# Single-electron detection probability above a threshold after multiplication

The charge of a pixel is multiplied by impact ionisation, read through a noisy amplifier and compared with a threshold. Three quantities are derived: the probability that one electron gives a count, the probability that an empty pixel gives a count, and the threshold that minimises the probability of a wrong decision.

## 1. Premises and conventions

Charge is counted in electrons at the output of the multiplier. The mean gain $g$, the read noise $s$ and the threshold $T$ are therefore pure numbers. The zero of the scale is the mean reading of an empty pixel.

1. **Input.** A pixel delivers either no electron or one electron to a multiplication register. "Empty" means that no electron enters the register. An electron generated in the dark is treated in the same way as a photoelectron.
2. **Multiplication.** Progress through the register is measured by a coordinate $\tau$ that runs from $0$ to a finite value $\Lambda>0$. In a step $d\tau$ each electron frees one further electron with probability $d\tau$, independently of the other electrons and of its own history. New electrons multiply in the same way. Holes do not ionise, no electron is lost, and no charge arises without a parent electron. This is the limit of $M$ stages, each with ionisation probability $\Lambda/M$, as $M\to\infty$.
3. **Continuous charge.** The output charge $Y$ of one electron is treated as a continuous variable, with the large-gain form of the distribution that follows from premise 2. Section 2 finds this form, and Section 5 bounds the error of the replacement.
4. **Read noise.** The reading is $X=Y+sZ$. Here $Z$ is a Gaussian variable of zero mean and unit variance, independent of $Y$, and $s>0$. The noise is added after multiplication, and the amplifier is linear.
5. **Decision.** A count is registered if $X>T$. The threshold $T$ is a fixed real number.

The standard Gaussian density and its lower and upper integrals are

$$
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\varphi(t)\,dt,\qquad
Q(z)=1-\Phi(z)=\tfrac12\operatorname{erfc}\frac{z}{\sqrt2}.
$$

Since $\varphi$ is even, $Q(-z)=\Phi(z)$. Two ratios recur:

$$
u=\frac{T}{s},\qquad \varepsilon=\frac{s}{g},\qquad\text{so that}\qquad \varepsilon u=\frac{T}{g}. \tag{1}
$$

The first is the threshold in units of the read noise. The second is the read noise referred to the input of the register. The probabilities of a count are written $P_0$ for an empty pixel and $P_1$ for one electron.

## 2. Output charge of one electron

### Rate equation

Let $p_n(\tau)$ be the probability that the packet holds $n$ electrons at $\tau$. By premise 2, a packet of $n$ electrons gains one more in $d\tau$ with probability $n\,d\tau$, to first order in $d\tau$. State $n$ is thus fed from state $n-1$ and drained into state $n+1$:

$$
\frac{dp_n}{d\tau}=(n-1)\,p_{n-1}-n\,p_n,\qquad n\ge1. \tag{2}
$$

One electron enters, so $p_1(0)=1$ and $p_n(0)=0$ for $n\ge2$.

### Solution

For $n=1$ the feeding term vanishes, and $p_1=e^{-\tau}$. The general solution is

$$
p_n(\tau)=e^{-\tau}\left(1-e^{-\tau}\right)^{n-1}. \tag{3}
$$

The proof is by induction. Suppose that (3) holds for $n-1$, with $n\ge2$. Multiply (2) by the integrating factor $e^{n\tau}$:

$$
\frac{d}{d\tau}\left(e^{n\tau}p_n\right)=(n-1)\,e^{n\tau}p_{n-1}
=(n-1)\,e^{\tau}\left(e^{\tau}-1\right)^{n-2}
=\frac{d}{d\tau}\left(e^{\tau}-1\right)^{n-1}.
$$

Both $e^{n\tau}p_n$ and $(e^\tau-1)^{n-1}$ vanish at $\tau=0$, so they are equal for all $\tau$. Division by $e^{n\tau}$ gives (3) for $n$.

At the end of the register put $g=e^{\Lambda}$ and $a=1-1/g$. Then (3) is the geometric distribution

$$
p_n=\frac{a^{n-1}}{g},\qquad n=1,2,\dots \tag{4}
$$

The geometric series and its derivative with respect to $a$ give

$$
\sum_{n\ge1}p_n=\frac{1}{g(1-a)}=1,\qquad
\sum_{n\ge1}n\,p_n=\frac{1}{g(1-a)^2}=g.
$$

The first sum shows that the packet is finite with probability one: under premise 2 there is no self-sustaining avalanche. The second identifies $g$ as the mean gain.

### Large-gain form

The probability of more than $k$ electrons is the tail of the series, $\sum_{n>k}p_n=a^k$. For a real level $y\ge0$ the probability of a charge above $y$ is therefore

$$
S_{\rm d}(y)=\left(1-\frac1g\right)^{\lfloor y\rfloor}, \tag{5}
$$

where $\lfloor y\rfloor$ is the integer part and the subscript marks discrete charge. For $y<0$, $S_{\rm d}=1$.

Let $g\to\infty$ at fixed $y/g$. Then $\lfloor y\rfloor\ln(1-1/g)\to-y/g$, and (5) tends to $e^{-y/g}$. Premise 3 adopts this limit:

$$
S(y)=\Pr(Y>y)=\begin{cases}1,& y<0,\\[2pt] e^{-y/g},& y\ge0.\end{cases} \tag{6}
$$

The corresponding density is $-dS/dy=e^{-y/g}/g$ for $y>0$, an exponential distribution with the same mean $g$. It is largest at zero charge. Any positive threshold therefore loses some single electrons, even without read noise.

## 3. The empty pixel

By premise 2 an empty pixel leaves the register empty, so $Y=0$ and $X=sZ$. A count requires $Z>T/s$:

$$
P_0(T)=\int_{T/s}^{\infty}\varphi(z)\,dz=Q\!\left(\frac Ts\right). \tag{7}
$$

This false-count probability does not contain the gain. A prescribed value of $P_0$ fixes $u$, because $Q$ decreases strictly from 1 to 0.

## 4. One electron

**Step 1: condition on the noise.** For a given value $Z=z$, a count requires $Y>T-sz$. Since $Y$ is independent of $Z$, this has probability $S(T-sz)$. Average over $z$:

$$
P_1(T)=\int_{-\infty}^{\infty}\varphi(z)\,S(T-sz)\,dz. \tag{8}
$$

**Step 2: split the range at $z=u$.** For $z>u$ the argument $T-sz$ is negative and $S=1$: the noise by itself carries the reading over the threshold. For $z<u$ the packet has to supply the remainder $s(u-z)$, which it does with probability $e^{-\varepsilon(u-z)}$. Hence

$$
P_1=Q(u)+\int_{-\infty}^{u}\varphi(z)\,e^{-\varepsilon(u-z)}\,dz. \tag{9}
$$

**Step 3: complete the square.** The exponent of the integrand is

$$
-\frac{z^2}{2}+\varepsilon z-\varepsilon u=-\frac{(z-\varepsilon)^2}{2}-\varepsilon u+\frac{\varepsilon^2}{2}.
$$

The integrand is thus a shifted Gaussian times a factor independent of $z$:

$$
\varphi(z)\,e^{-\varepsilon(u-z)}=A\,\varphi(z-\varepsilon),\qquad
A=\exp\!\left(-\varepsilon u+\frac{\varepsilon^2}{2}\right). \tag{10}
$$

**Step 4: integrate.** Substitute $t=z-\varepsilon$. The upper limit becomes $u-\varepsilon$, and

$$
\int_{-\infty}^{u}A\,\varphi(z-\varepsilon)\,dz=A\int_{-\infty}^{u-\varepsilon}\varphi(t)\,dt=A\,\Phi(u-\varepsilon).
$$

**Step 5: restore the variables.** Insert this in (9) and use (1):

$$
\boxed{\,P_1(T)=Q\!\left(\frac Ts\right)+\exp\!\left(-\frac Tg+\frac{s^2}{2g^2}\right)\Phi\!\left(\frac Ts-\frac sg\right)\,} \tag{11}
$$

Equation (11) holds under premises 1 to 5 for every real $T$ and every $s>0$. No expansion in $s/g$ or $s/T$ was made. The first term equals $P_0$. The second is the probability that the noise by itself stays below the threshold while noise and packet together exceed it.

### Properties

- The integral in (9) is positive, so $P_1>P_0$ at every threshold.
- For $y>0$, $S(y)$ increases with $g$. By (8), $P_1$ increases strictly with $g$ at fixed $T$ and $s$.
- The integral in (9) is smaller than $\Phi(u)$. As $T\to-\infty$ it vanishes while $Q(u)\to1$, so $P_1\to1$.
- As $T\to+\infty$, both $Q(u)$ and $A$ vanish, so $P_1\to0$.
- As $s\to0$ at fixed $T>0$, $Q(u)\to0$ and $\Phi(u-\varepsilon)\to1$. Then $P_1\to e^{-T/g}$, the tail (6) of the noiseless charge.

### Densities of the reading

The density of $X$ at the level $T$ is minus the derivative of the count probability. For the empty pixel,

$$
f_0(T)=-\frac{dP_0}{dT}=\frac{\varphi(u)}{s}.
$$

For one electron, differentiate $P_1=Q(u)+A\,\Phi(u-\varepsilon)$, using $dA/du=-\varepsilon A$:

$$
\frac{dP_1}{du}=-\varphi(u)+A\,\varphi(u-\varepsilon)-\varepsilon A\,\Phi(u-\varepsilon).
$$

Equation (10) at $z=u$ reads $A\,\varphi(u-\varepsilon)=\varphi(u)$, so the first two terms cancel. With $dT=s\,du$,

$$
f_1(T)=-\frac{dP_1}{dT}=\frac Ag\,\Phi(u-\varepsilon). \tag{12}
$$

The density is positive, so $P_1$ falls strictly as the threshold is raised.

## 5. Error of the continuous-charge premise

Without premise 3 the charge keeps the distribution (4). A packet of $n$ electrons gives a count if $Z>(T-n)/s$, so

$$
P_1^{\rm d}(T)=\sum_{n\ge1}\frac{a^{n-1}}{g}\,Q\!\left(\frac{T-n}{s}\right). \tag{13}
$$

Step 1 used no property of $S$ beyond its definition. Hence $P_1^{\rm d}$ is also given by (8) with $S_{\rm d}$ in place of $S$, and it suffices to bound $S_{\rm d}-S$.

The two functions agree for $y<0$. For $y\ge0$ put $k=\lfloor y\rfloor$ and $b=e^{-1/g}$. Then $S_{\rm d}=a^k$ and $b^{k+1}<S\le b^k$. Taylor's theorem for the exponential gives $0\le b-a\le1/(2g^2)$.

In one direction, since $a\le b$,

$$
S_{\rm d}-S\le b^k-b^{k+1}\le1-b\le\frac1g.
$$

In the other direction, the mean value theorem applied to the $k$-th power gives

$$
S-S_{\rm d}\le b^k-a^k\le k\,b^{k-1}(b-a)\le\frac{1}{2g}.
$$

The last step uses the maximum of $k\,e^{-k/g}$, which is $g/e$ at $k=g$. It implies $k\,b^{k-1}\le g\,e^{1/g-1}\le g$ for $g\ge1$.

Thus $|S_{\rm d}-S|\le1/g$ at every level. The weight $\varphi$ in (8) is positive and has unit integral, so

$$
\left|P_1^{\rm d}-P_1\right|\le\frac1g \tag{14}
$$

for every threshold and every read noise.

## 6. Threshold above the noise

### Reduction to one exponential

Integrating (10) over all $z$ gives $A$. Subtract (9) from this integral. The parts with $z<u$ cancel, leaving

$$
A-P_1=\int_u^{\infty}\varphi(z)\left[e^{\varepsilon(z-u)}-1\right]dz>0.
$$

Put $z=u+t$ and use $\varphi(u+t)=\varphi(u)\,e^{-ut-t^2/2}\le\varphi(u)\,e^{-ut}$. For $u>\varepsilon$ the resulting integral converges:

$$
\int_0^\infty e^{-ut}\left(e^{\varepsilon t}-1\right)dt=\frac1{u-\varepsilon}-\frac1u=\frac{\varepsilon}{u(u-\varepsilon)}.
$$

Therefore

$$
0<A-P_1<\frac{\varepsilon\,\varphi(u)}{u(u-\varepsilon)},\qquad u>\varepsilon. \tag{15}
$$

Within this bound, $P_1$ is the noiseless value $e^{-T/g}$ multiplied by $e^{\varepsilon^2/2}$.

### Cost of raising the threshold

Raise $T$ by $s$, so that $u$ becomes $u+1$. By (10), $A$ is multiplied by $e^{-\varepsilon}$. For the empty pixel, $\varphi(z+1)=\varphi(z)\,e^{-z-1/2}$ gives

$$
Q(u+1)=\int_u^\infty\varphi(z)\,e^{-z-1/2}\,dz<e^{-u-1/2}\,Q(u). \tag{16}
$$

For $\varepsilon\ll1\ll u$, each such step removes a fraction of about $\varepsilon$ of the true counts and divides the false counts by more than $e^{u+1/2}$.

### Gain needed for a given efficiency

Fix $u>0$ through the allowed $P_0$, and demand $P_1\ge\eta$, with $e^{-u^2/2}<\eta<1$. The equation $A=\eta$ is the quadratic $\varepsilon^2-2u\varepsilon-2\ln\eta=0$. Its root below $u$ is $\varepsilon=u-\sqrt{u^2+2\ln\eta}$, which corresponds to the gain

$$
g_\eta=\frac{s}{u-\sqrt{u^2+2\ln\eta}}. \tag{17}
$$

At this gain $P_1$ falls short of $\eta$ by less than the bound in (15). Since $P_1$ increases with $g$, the demand requires $g>g_\eta$. At fixed $P_0$ and $\eta$, the gain $g_\eta$ is proportional to the read noise.

## 7. Threshold of least error

Add one premise: the pixel holds one electron with known probability $w$, where $0<w<1$, and is empty otherwise. A wrong decision is a false count or a missed electron. Its probability is

$$
E(T)=(1-w)\,P_0(T)+w\,[1-P_1(T)]. \tag{18}
$$

Differentiate, using the densities of Section 4:

$$
\frac{dE}{dT}=-(1-w)f_0+wf_1=wf_0\left[L-\frac{1-w}{w}\right],\qquad L=\frac{f_1}{f_0}.
$$

With (12) and $\varphi(u)=A\,\varphi(u-\varepsilon)$, the likelihood ratio is

$$
L=\varepsilon\,\frac{\Phi(v)}{\varphi(v)},\qquad v=u-\varepsilon.
$$

Substituting $z=v-t$ in the integral for $\Phi(v)$ gives

$$
\frac{\Phi(v)}{\varphi(v)}=\int_0^\infty e^{vt-t^2/2}\,dt.
$$

The integrand increases with $v$ at every $t>0$. The integral tends to $0$ as $v\to-\infty$ and to infinity as $v\to+\infty$. Hence $dE/dT$ changes sign once, from negative to positive, and $E$ has a single minimum. It lies at $T_*=s(v_*+\varepsilon)$, where

$$
e^{v_*^2/2}\,\Phi(v_*)=K,\qquad K=\frac{1-w}{w}\,\frac{g}{s\sqrt{2\pi}}. \tag{19}
$$

For $K>1$ the root can be bracketed in closed form. Put $v_0=\sqrt{2\ln K}$. At $v_0$ the left side of (19) equals $K\,\Phi(v_0)<K$, so $v_*>v_0$. Then $\Phi(v_*)>\Phi(v_0)$, and (19) gives $e^{v_*^2/2}<K/\Phi(v_0)$. Together,

$$
\sqrt{2\ln K}<\frac{T_*}{s}-\frac sg<\sqrt{2\ln\frac{K}{\Phi(v_0)}}. \tag{20}
$$

The bracket closes as $K$ grows, because $\Phi(v_0)\to1$. A smaller $w$ increases $K$ and so raises the best threshold.

## 8. Numerical illustration

Take a model of a slow readout with read noise $s=$ 10 electrons and mean gain $g=$ 500. The register then has $\Lambda=\ln g=$ 6.21, and the noise referred to its input is $\varepsilon=$ 0.020 electron. Set the threshold at $T=$ 50 electrons, so that $u=$ 5.0.

**Empty pixel.** Equation (7) gives $P_0=$ 2.87 × 10⁻⁷.

**One electron.** The first term of (11) is this same $P_0$. The exponential factor is $A=$ 0.90502, and $\Phi(u-\varepsilon)$ falls short of one by 3.18 × 10⁻⁷. The result is

$P_1=$ 0.90502,

so 9.50 percent of single electrons are missed. The noiseless value at the same threshold is $e^{-T/g}=$ 0.90484. The difference $A-P_1$ is 1.07 × 10⁻⁹, below the bound 1.19 × 10⁻⁹ from (15).

**Discrete charge.** The sum (13) gives $P_1^{\rm d}=$ 0.90583. It exceeds (11) by 8.2 × 10⁻⁴, within the bound $1/g=$ 0.0020 of (14).

**Effect of multiplication.** An unmultiplied electron has $Y=1$ and crosses the same threshold with probability $Q((T-1)/s)=$ 4.79 × 10⁻⁷. This is 1.67 times the false-count probability. With multiplication the ratio $P_1/P_0$ is 3.16 × 10⁶.

**Choice of threshold.** Assume an occupation probability $w=$ 0.01 for the model. Equations (7), (11) and (18) give:

| $T/s$ | $T$ (electrons) | $P_0$ | $P_1$ | $E$ |
|---|---|---|---|---|
| 3 | 30 | 0.00135 | 0.942 | 0.00192 |
| 4 | 40 | 3.17 × 10⁻⁵ | 0.923 | 7.98 × 10⁻⁴ |
| 5 | 50 | 2.87 × 10⁻⁷ | 0.905 | 9.50 × 10⁻⁴ |
| 6 | 60 | 9.87 × 10⁻¹⁰ | 0.887 | 0.00113 |

From $u=5$ to $u=6$, $P_1$ is multiplied by 0.980 and $P_0$ by 0.00344. The second factor lies below the bound 0.00409 from (16).

For the assumed $w$, $K=$ 1970, and the root of (19) is $T_*=$ 39.2 electrons. The lower limit in (20) lies 1.3 × 10⁻⁴ electron below it. At $T_*$ the model has $P_0=$ 4.51 × 10⁻⁵, $P_1=$ 0.925 and the least error probability $E=$ 7.96 × 10⁻⁴.

The minimum of the error probability is lopsided: below $T_*$ the false counts rise steeply, while above it the missed electrons take over and grow almost linearly. The figure shows $E$ and the two terms of (18) against the threshold for $s=$ 10 electrons, $g=$ 500 and $w=$ 0.01. A threshold set one $s$ too low costs much more than one set the same amount too high.

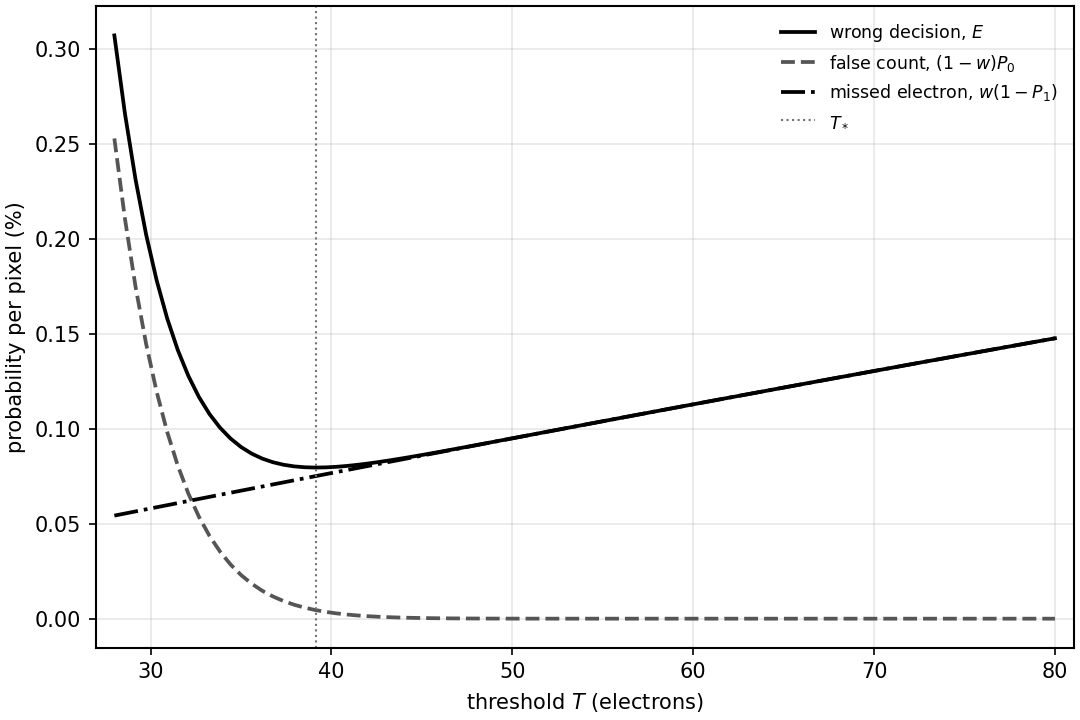

**Higher efficiency.** To reach $\eta=$ 0.95 while keeping the threshold at 50 electrons, and with it $P_0=$ 2.87 × 10⁻⁷, equation (17) requires a mean gain above $g_\eta=$ 973.8.